# Groove deepening by a constant boundary flux: limits and scaling

## 1. Model

The surface height is $y(x,t)$, with $y(x,0)=0$. Parallel grain boundaries meet the surface at $x=jL$, $j$ integer. Each drains a volume $I$ per unit boundary length and time, $I/2$ from each side. The depth $d=-y(0,t)$ counts positive downward from the original surface.

Premises: small slopes, isotropic surface energy $\gamma$, surface diffusion alone, constant $I$ and $B$. The volume flux along $+x$ is $J=B\,y_{xxx}$, so

$$y_t=-B\,y_{xxxx},\qquad B=\frac{D_s\gamma\Omega^2\nu}{kT},$$

with surface diffusivity $D_s$, atomic volume $\Omega$ and areal density $\nu$ of mobile atoms. At each root

$$y_x(0^+)=m,\qquad B\,y_{xxx}(0^+)=-\frac I2 .$$

The slope $m\ge0$ carries capillary grooving; $m=0$ neglects it.

## 2. Dimensional analysis

The problem is linear in height, so height ($Z$) and lateral length ($X$) have independent units:

$$[B]=X^4/\mathcal T,\quad [I]=XZ/\mathcal T,\quad [m]=Z/X,\quad [L]=X .$$

For $m=0$, $L\to\infty$, one combination has the unit $Z$: $d\propto I\,t^{3/4}B^{-1/4}$. In general

$$d=\frac{I t^{3/4}}{B^{1/4}}\,F(\mu,\tau),\qquad \mu=\frac{m}{I}\sqrt{\frac Bt},\qquad \tau=\frac{Bt}{L^4},$$

and $F$ is linear in $\mu$ by superposition.

## 3. Solution for all regimes

Written on the whole line, the sink and the slope jump $2m$ become sources:

$$y_t=-B\,y_{xxxx}+\sum_j\left[2mB\,\delta''(x-jL)-I\,\delta(x-jL)\right].$$

Here $y_{xxxx}$ includes the singular part of the kink, which the $\delta''$ term cancels. A Fourier series with $k_n=2\pi n/L$ gives

$$d=\frac1L\sum_{n=-\infty}^{\infty}f(k_n),\qquad f(k)=\left(\frac{I}{Bk^4}+\frac{2m}{k^2}\right)\left(1-e^{-Bk^4t}\right),\qquad f(0)=It .$$

## 4. Isolated boundary: $\tau\to0$

The sum becomes $\frac1{2\pi}\int f\,dk$. With

$$\int_0^\infty\frac{1-e^{-q^4}}{q^4}dq=\frac{\Gamma(1/4)}3,\qquad \int_0^\infty\frac{1-e^{-q^4}}{q^2}dq=\Gamma(3/4),$$

and $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$,

$$d=A\,\frac{I t^{3/4}}{B^{1/4}}+C\,m(Bt)^{1/4},\qquad A=\frac1{2\sqrt2\,\Gamma(7/4)},\quad C=\frac1{\sqrt2\,\Gamma(5/4)} .$$

Numerically $A=$ 0.385 and $C=$ 0.780. For $m=0$ this is the flux law

$$\boxed{d=\frac{I\,t^{3/4}}{2\sqrt2\,\Gamma(7/4)\,B^{1/4}}}$$

**Laplace check** ($m=0$). With $p=(s/4B)^{1/4}$,

$$\bar y=-\frac{I}{2\sqrt2\,B^{1/4}s^{7/4}}\,e^{-px}(\cos px+\sin px)$$

satisfies $s\bar y=-B\bar y''''$, $\bar y'(0)=0$ and $B\bar y'''(0)=-I/(2s)$. Inverting $s^{-7/4}\to t^{3/4}/\Gamma(7/4)$ returns the same depth.

**Flux against capillarity.** The ratio of the two terms is $(t/t_m)^{1/2}$, with

$$t_m=\left(\frac{C}{A}\right)^2\frac{m^2B}{I^2}.$$

- $t\ll t_m$: $d=Cm(Bt)^{1/4}\left[1+(t/t_m)^{1/2}\right]$, capillary.
- $t\gg t_m$: $d=AIt^{3/4}B^{-1/4}\left[1+(t_m/t)^{1/2}\right]$, flux-driven.

Both brackets are complete for an isolated boundary.

**Role of $B$.** Faster surface diffusion fills the flux groove and deepens the capillary one. At fixed $t$ and $m>0$, $d$ is therefore smallest where the terms are equal:

$$B_*=\left(\frac{AI}{Cm}\right)^2t,\qquad d_*=\sqrt{\frac{8\sqrt2}{3\pi}\,I\,m\,t}.$$

## 5. First effect of neighbours: small $\tau$

Poisson summation turns the series into contributions from boundaries at distances $|j|L$. For one neighbour,

$$D(L)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{ikL}f(k)\,dk .$$

$f$ is entire, so the path may be moved to $\operatorname{Im}k=c>0$. There the part without $e^{-Bk^4t}$ closes in the upper half-plane and vanishes:

$$D(L)=-\frac1{2\pi}\int_{\operatorname{Im}k=c}\left(\frac{I}{Bk^4}+\frac{2m}{k^2}\right)e^{ikL-Bk^4t}\,dk .$$

The saddles used are $k=\kappa e^{i\pi/6}$ and $\kappa e^{5i\pi/6}$, with $\kappa=(L/4Bt)^{1/3}$; both lie on $c=\kappa/2$. Two nearest neighbours add, to leading order,

$$\Delta d\simeq-\frac{2e^{-3\kappa L/8}}{\sqrt{6\pi Bt}}\left[\frac{I}{B\kappa^5}\cos\left(\theta-\frac{5\pi}6\right)+\frac{2m}{\kappa^3}\sin\theta\right],\qquad \theta=\frac{3\sqrt3}8\kappa L .$$

Since $\kappa L\propto\tau^{-1/3}$, the correction is exponentially small as $\tau\to0$, and it changes sign.

## 6. Interacting boundaries: large $\tau$

Every exponential in the series decays. With $\sum n^{-4}=\pi^4/90$ and $\sum n^{-2}=\pi^2/6$,

$$d=\frac{It}{L}+\frac{IL^3}{720\,B}+\frac{mL}6-\left(\frac{IL^3}{8\pi^4B}+\frac{mL}{\pi^2}\right)e^{-t/t_1}+\dots,\qquad t_1=\frac{L^4}{16\pi^4B}.$$

The first term is uniform recession. The next two are the steady groove below the mean surface. Recession equals the steady flux groove at

$$t_u=\frac{L^4}{720\,B}.$$

**Window for the $t^{3/4}$ law.** It needs $t_m\ll t\ll t_1$. The ordering $t_m<t_1$ means

$$\frac{IL^2}{mB}>4\pi^2\frac CA .$$

The right side is 80.1. If the inequality is reversed, neighbours interact before the flux term overtakes the capillary term.

## 7. Regimes by parameter

Other parameters are held fixed. The rows for $I$ and $m$ assume $\tau\ll1/(16\pi^4)$.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $I$ | capillary, correction $\propto I$ | flux law, correction $\propto m/I$ | $(C/A)\,m\sqrt{B/t}$ |
| $m$ | flux law, correction $\propto m$ | capillary, correction $\propto I/m$ | $(A/C)\,I\sqrt{t/B}$ |
| $t$ | capillary | recession plus steady groove | $t_m$, $t_1$, $t_u$ |
| $B$ | flux law | $It/L+mL/6$, correction $\propto1/B$ | $B_*$ if isolated; $L^4/(16\pi^4t)$ |
| $L$ | $It/L$, first correction $mL/6$ | isolated, correction $\Delta d$ | $2\pi(Bt)^{1/4}$ |

The limits in $I$, $B$ and $m$ stop where slopes cease to be small. For an isolated boundary the flux part obeys

$$|y_x|\le\frac{I}{\pi B}\int_0^\infty\frac{1-e^{-Bk^4t}}{k^3}dk=\frac{I}{2\sqrt\pi}\sqrt{\frac tB}.$$

In the array, replacing each $1-e^{-Bk_n^4t}$ by 1 gives a bound for all times:

$$|y_x|\le\frac{\zeta(3)\,IL^2}{4\pi^3B}.$$

## 8. Numbers: model Sn film

Temperature: 300 K. All material and film parameters below are assumed, so the results belong to the model.

- $D_s=$ 10⁻¹³ m²/s, $\gamma=$ 0.5 J/m², $\Omega=$ 0.03 nm³, $\nu=$ 10 nm⁻².
- $I=$ 0.5 nm²/s, $m=$ 0.05, $L=$ 2000 nm, film thickness 1000 nm.

These give $B=$ 1.09 × 10⁵ nm⁴/s and

- $t_m=$ 4470 s,
- $t_1=$ 9.45 × 10⁴ s,
- $t_u=$ 2.05 × 10⁵ s.

The ratio $IL^2/(mB)$ is 368, so $t_m<t_1$. The flux part of the slope stays below 0.178.

| $t$ (s) | Flux law (nm) | Isolated, with $m$ (nm) | Full series (nm) |
|---|---|---|---|
| 300 | 0.764 | 3.71 | 3.71 |
| 3 × 10⁴ | 24.2 | 33.5 | 33.5 |
| 10⁶ | 335 | 357 | 318 |

- First row: $t<t_m$; the capillary term exceeds the flux term.
- Second row: $t_m<t<t_1$; the flux term leads, and the isolated sum differs from the full series by 0.08 %.
- Third row: $t>t_u>t_1$; recession leads. The late form without its exponential gives 318 nm.

All full-series depths are below the film thickness, so the roots remain inside the film.

The limits of the full series in time, derived in Sections 4 and 6, are drawn here as root depth against $t$ for the model film, with $I=$ 0.5 nm²/s, $m=$ 0.05, $L=$ 2000 nm and $B=$ 1.09 × 10⁵ nm⁴/s held fixed. The full series starts close to the capillary term, which the flux law crosses at $t_m=$ 4470 s. At late times, beyond $t_1=$ 9.45 × 10⁴ s, the series merges with recession plus the steady groove.

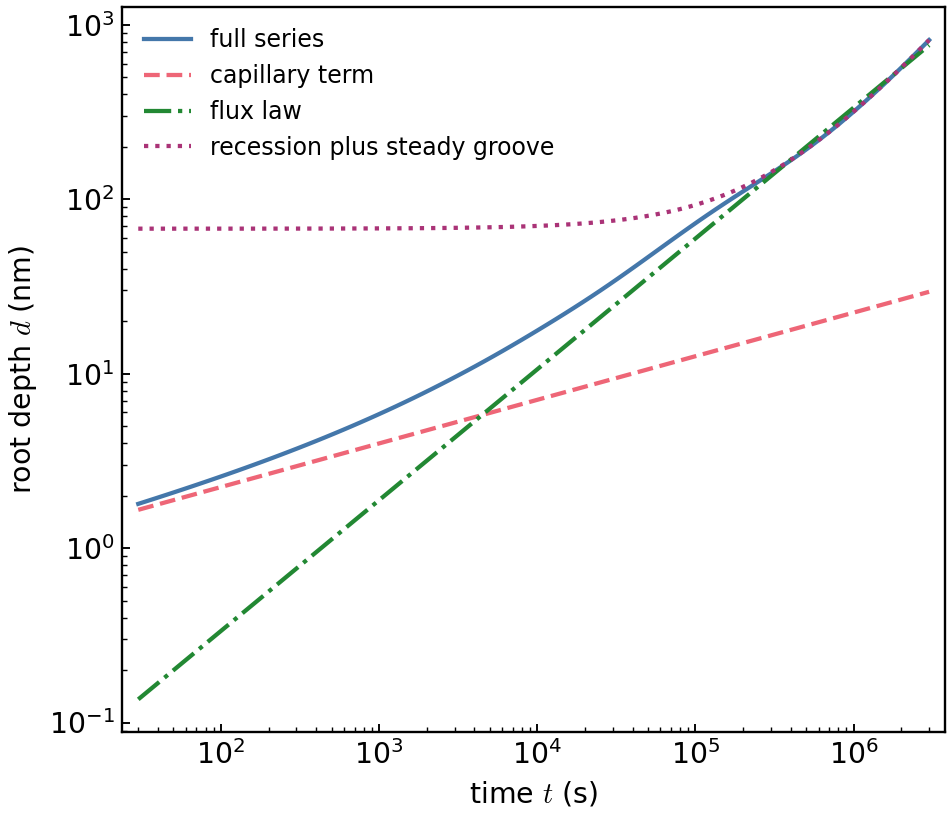

